An electron meets an insulating layer whose conduction edge, the lowest energy at which it could travel freely there, lies above its own energy. It must tunnel. Here it does so in two model layers of the same dielectric, treated semiclassically (WKB); the thinner one has its thickness chosen so that both transmit equally at the marked voltages.

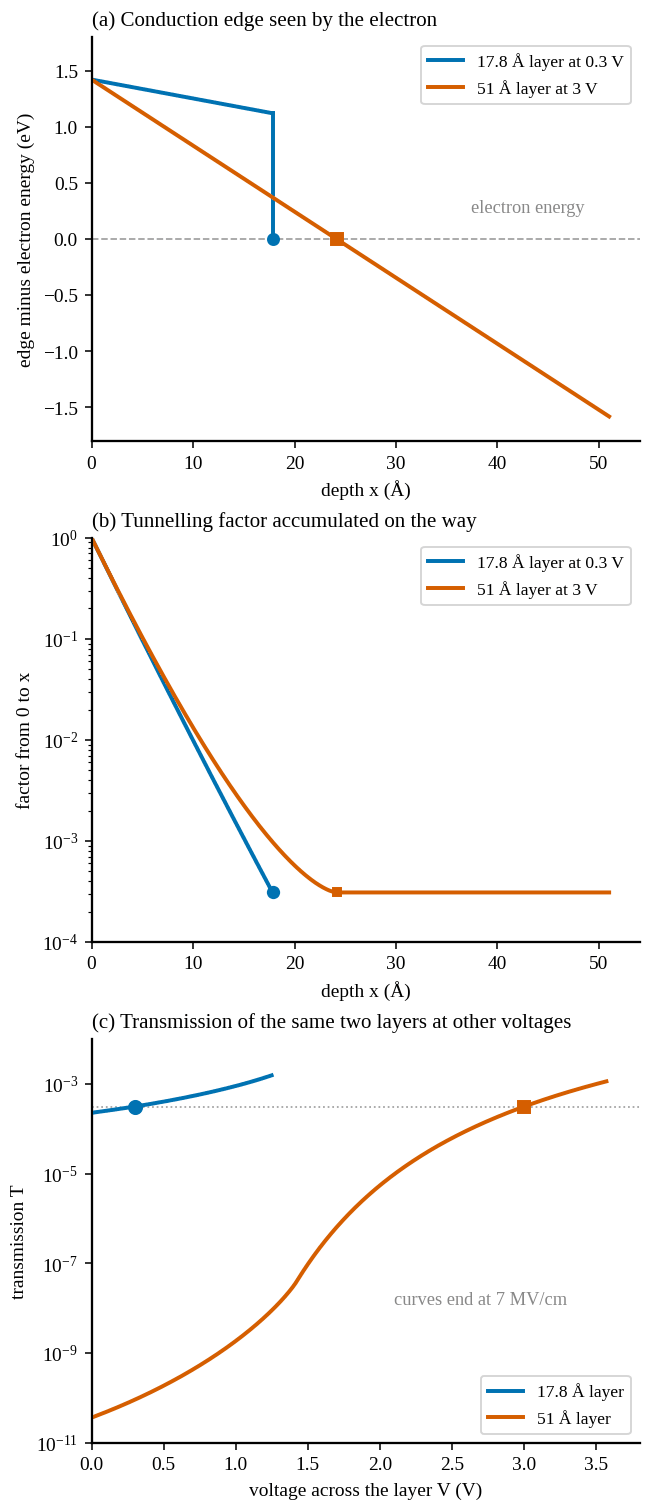

1. **Entry.** In (b) the two curves leave the left axis almost together, losing the first factor of ten in about 5 Å. The reason is in (a): both electrons face the same barrier height at the start, and the local height sets the local decay.

2. **Midway.** The orange curve in (b) then bends away and flattens. Its barrier is sinking quickly, so each further ångström costs less.

3. **Exit.** The blue electron tunnels to the far face, at about 18 Å. The orange one is free at its square, about 24 Å in, with more than half the layer still ahead. From there (b) is flat: the rest of the layer adds no tunnelling loss. Equal total loss over a path 4/3 as long means that the average logarithmic loss per ångström is 3/4 of the blue one.

4. **A gentler slope.** Lower the voltage on the thick layer from 3 V to 2 V. The edge falls 2/3 as steeply, so the electron spends 3/2 as long a distance at every barrier height. The exponent grows by 3/2, and the transmission should become $(3.1\times10^{-4})^{3/2}\approx 5\times10^{-6}$. Check the orange curve in (c) above 2.0 V.

5. **Where the stretching stops.** Keep lowering the voltage, and the exit point moves deeper until it reaches the far face. The path can then grow no longer, and the 3/2-type scaling ends. In (c) this is the bend where the orange curve is steepest. Read its voltage, then the starting height in (a): the numbers agree, because the edge must drop by exactly the entry barrier for the electron to emerge at the far face.

Run time: a run of the calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
